# Free-molecular shear stress between moving plates

I want the tangential force per unit area that a rarefied gas transmits between two parallel plates in relative motion. I solve for the velocity distribution in the gap first and then take its momentum flux.

## Premises and conventions

Plate 1 lies at $z=0$ and is at rest. Plate 2 lies at $z=d$ and moves with constant velocity $U$ along $x$. I assume the following.

1. The plates are unbounded, and the gas is steady and uniform along $x$ and $y$.
2. Molecules of mass $m$ cross the gap without colliding with each other, and no body force acts on them.
3. Both plates are held at temperature $T$ and neither absorbs nor releases gas on balance.
4. At plate $i$ a fraction $s_i$ of the arriving molecules, with $0<s_i\le 1$, is re-emitted diffusely: these molecules leave with a Maxwellian distribution at $T$, centred on the plate's own velocity. The remaining fraction $1-s_i$ is reflected specularly. The fraction does not depend on the molecule's velocity.

The function $f(\mathbf v)$ is the number of molecules per unit volume and per unit velocity-space volume. The pressure $p$ is the normal stress on the plates. The stress $P$ is the $x$-force per unit area on plate 1, counted positive along the motion of plate 2.

For a plate velocity $w$ I write the normalised Maxwellian as

$$M_w(\mathbf v)=\left(\frac{m}{2\pi kT}\right)^{3/2}\exp\!\left[-\frac{m\left((v_x-w)^2+v_y^2+v_z^2\right)}{2kT}\right].$$

## Why the gap drops out

With no collisions, no force, a steady state and uniformity along the plates, the Boltzmann equation reduces to

$$v_z\,\frac{\partial f}{\partial z}=0 .$$

For $v_z\neq0$, $f$ is therefore independent of $z$. What leaves one plate arrives unchanged at the other, whatever the value of $d$.

I split $f$ into two streams, both written as functions on $v_z>0$:

$$F_+(\mathbf v)=f(v_x,v_y,v_z),\qquad F_-(\mathbf v)=f(v_x,v_y,-v_z).$$

$F_+$ travels from plate 1 to plate 2, and $F_-$ travels back. Specular reflection reverses $v_z$ and keeps $v_x$ and $v_y$, so in this notation it carries one stream into the other without changing its argument. Since $M_w$ is even in $v_z$, premise 4 reads

$$F_+=(1-s_1)F_-+s_1 n_1M_0,$$

$$F_-=(1-s_2)F_++s_2 n_2M_U .$$

The densities $n_1$ and $n_2$ set the strength of the diffuse emission and are still unknown.

## Fixing the emission strengths

The one-way flux of a Maxwellian of unit density is

$$g=\int_{v_z>0}v_zM_w\,d^3v=\sqrt{\frac{m}{2\pi kT}}\int_0^\infty v_z\,e^{-mv_z^2/2kT}\,dv_z=\sqrt{\frac{kT}{2\pi m}} .$$

The $v_x$ and $v_y$ integrals each give 1, so $g$ does not depend on $w$.

No net gas crosses either plate, so both streams carry the same number flux $\Gamma$. Multiplying the two boundary conditions by $v_z$ and integrating over $v_z>0$ gives

$$\Gamma=(1-s_1)\Gamma+s_1n_1g,\qquad \Gamma=(1-s_2)\Gamma+s_2n_2g .$$

Since $s_1$ and $s_2$ are positive, $n_1=n_2=\Gamma/g$. I call this common value $n$.

## Solving for the two streams

I insert the second boundary condition into the first:

$$F_+\left[1-(1-s_1)(1-s_2)\right]=n\left[s_1M_0+(1-s_1)s_2M_U\right].$$

The bracket on the left is

$$D=s_1+s_2-s_1s_2=s_1+s_2(1-s_1)>0,$$

so I may divide by it. Substituting the result back gives the other stream:

$$F_+=\frac nD\left[s_1M_0+(1-s_1)s_2M_U\right],$$

$$F_-=\frac nD\left[(1-s_2)s_1M_0+s_2M_U\right].$$

In each line the coefficients inside the bracket add up to $D$. Each stream is thus a weighted mean of the two plate Maxwellians, multiplied by $n$.

This identifies $n$. Each Maxwellian has half its weight at $v_z>0$, so each stream contributes $n/2$ to the number density, and the total is $n$. The normal stress follows in the same way. Each half-range integral of $m v_z^2M_w$ equals $kT/2$, hence

$$p=m\int_{v_z>0}v_z^2\,(F_++F_-)\,d^3v=nkT .$$

The motion of plate 2 does not enter $p$, because it shifts $v_x$ and leaves the distribution of $v_z$ unchanged.

## The shear stress

Plate 1 receives the $x$-momentum of the arriving stream and gives up that of the departing stream:

$$P=m\int_{v_z>0}v_zv_x\,(F_--F_+)\,d^3v .$$

In the difference, the coefficient of $M_U$ is $s_2-(1-s_1)s_2=s_1s_2$, and that of $M_0$ is $(1-s_2)s_1-s_1=-s_1s_2$. Therefore

$$F_--F_+=\frac{n\,s_1s_2}{D}\,(M_U-M_0).$$

The integrals factorise. The mean of $v_x$ is $U$ for $M_U$ and zero for $M_0$, while the $v_z$ factor is $g$ for both:

$$\int_{v_z>0}v_zv_x(M_U-M_0)\,d^3v=gU .$$

Hence $P=(s_1s_2/D)\,mngU$. With $n=p/(kT)$,

$$mng=\frac{mp}{kT}\sqrt{\frac{kT}{2\pi m}}=p\sqrt{\frac{m}{2\pi kT}},$$

and the result is

$$\boxed{P=\frac{s_1s_2}{s_1+s_2-s_1s_2}\;p\,\sqrt{\frac{m}{2\pi kT}}\;U}$$

At plate 2 the arriving and departing streams exchange roles, so that plate feels $-P$: the gas drags it back with equal strength. I made no expansion in $U$. The linear law follows from the stated premises, including the fixed plate temperature.

## What $s_i$ means for momentum

Let $\tau_{\rm in}$ and $\tau_{\rm out}$ be the magnitudes of the fluxes with which $x$-momentum arrives at and leaves a plate of velocity $w$, each signed by the direction of $v_x$. Multiplying the boundary condition by $mv_zv_x$ and integrating gives

$$\tau_{\rm out}=(1-s)\,\tau_{\rm in}+s\,m\Gamma w,$$

or, when $\tau_{\rm in}\ne m\Gamma w$,

$$s=\frac{\tau_{\rm in}-\tau_{\rm out}}{\tau_{\rm in}-m\Gamma w}.$$

The diffuse fraction is therefore the tangential momentum accommodation coefficient.

## A second route: counting bounces

I can check the prefactor by following momentum instead of solving for $f$. Diffuse emission at plate 2 launches $x$-momentum at the rate $s_2m\Gamma U$ per unit area. Plate 1 keeps a fraction $s_1$ of it and reflects $1-s_1$. Plate 2 then sends back a fraction $1-s_2$ of that by specular reflection. Diffuse emission at plate 1 adds no $x$-momentum, because that plate is at rest. Summing over all round trips,

$$P=s_1s_2\,m\Gamma U\sum_{j=0}^{\infty}\left[(1-s_1)(1-s_2)\right]^j=\frac{s_1s_2}{D}\,m\Gamma U .$$

Since $\Gamma=ng$, this is the boxed result again.

## Reading the formula as a sensor equation

Dividing numerator and denominator by $s_1s_2$ gives

$$P=\frac{m\Gamma U}{1/s_1+1/s_2-1}.$$

For two fully diffuse plates the denominator is 1 and $P=m\Gamma U$. If either coefficient tends to zero, the stress tends to zero.

A surface film that changes $s_1$ changes the reading even at constant pressure. Differentiating at fixed $p$, $T$, $U$ and $s_2$,

$$\frac{\partial\ln P}{\partial\ln s_1}=\frac{s_2}{s_1+s_2-s_1s_2}.$$

This is the factor that converts a small relative change of $s_1$ into a relative change of the drag signal.

The plot below shows the stress, divided by $m\Gamma U$, against $s_1$ for four fixed values of $s_2$, with $p$, $T$ and $U$ held constant. For $s_2=1$ the stress is proportional to $s_1$. For smaller $s_2$ the curve flattens as $s_1$ grows and ends at the value $s_2$, so a film on plate 1 changes the signal less when plate 2 accommodates poorly and $s_1$ is already large.

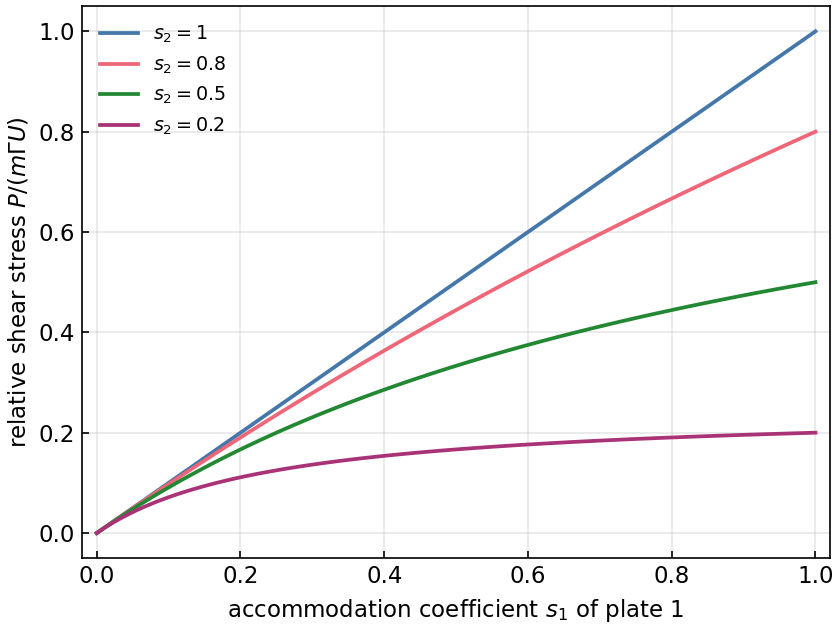

## Numerical illustration: oxygen at a drag-sensing disc

The sensing disc is plate 1, held at rest. A parallel plate moves past it at 1 m/s across a gap of 1 mm. The gas is O₂ with molecular mass 32 amu, at a normal pressure of 0.1 Pa and a temperature of 300 K. I assume accommodation coefficients $s_1=$ 0.9 for the disc and $s_2=$ 0.8 for the moving plate.

To compare the gap with the mean free path, I use a hard-sphere model with an assumed molecular diameter $\sigma$ of 0.36 nm. For an equilibrium gas it gives

$$\lambda=\frac{kT}{\sqrt2\,\pi\sigma^2p},$$

which is 71.9 mm, or 71.9 times the gap. I therefore apply the collisionless model.

| Quantity | Value |
|---|---|
| Number flux $\Gamma=p/\sqrt{2\pi mkT}$ | 2.69 × 10²¹ m⁻² s⁻¹ |
| Accommodation factor $s_1s_2/D$ | 0.735 |
| Shear stress $P$ | 1.05 × 10⁻⁴ Pa |
| Sensitivity $\partial\ln P/\partial\ln s_1$ | 0.816 |

For an assumed disc radius of 20 mm, and with the unbounded-plate stress applied over the whole facing surface, the drag on that face is 1.32 × 10⁻⁷ N. In this model, a small relative change in the disc's accommodation coefficient appears in the drag multiplied by 0.816, with the pressure unchanged.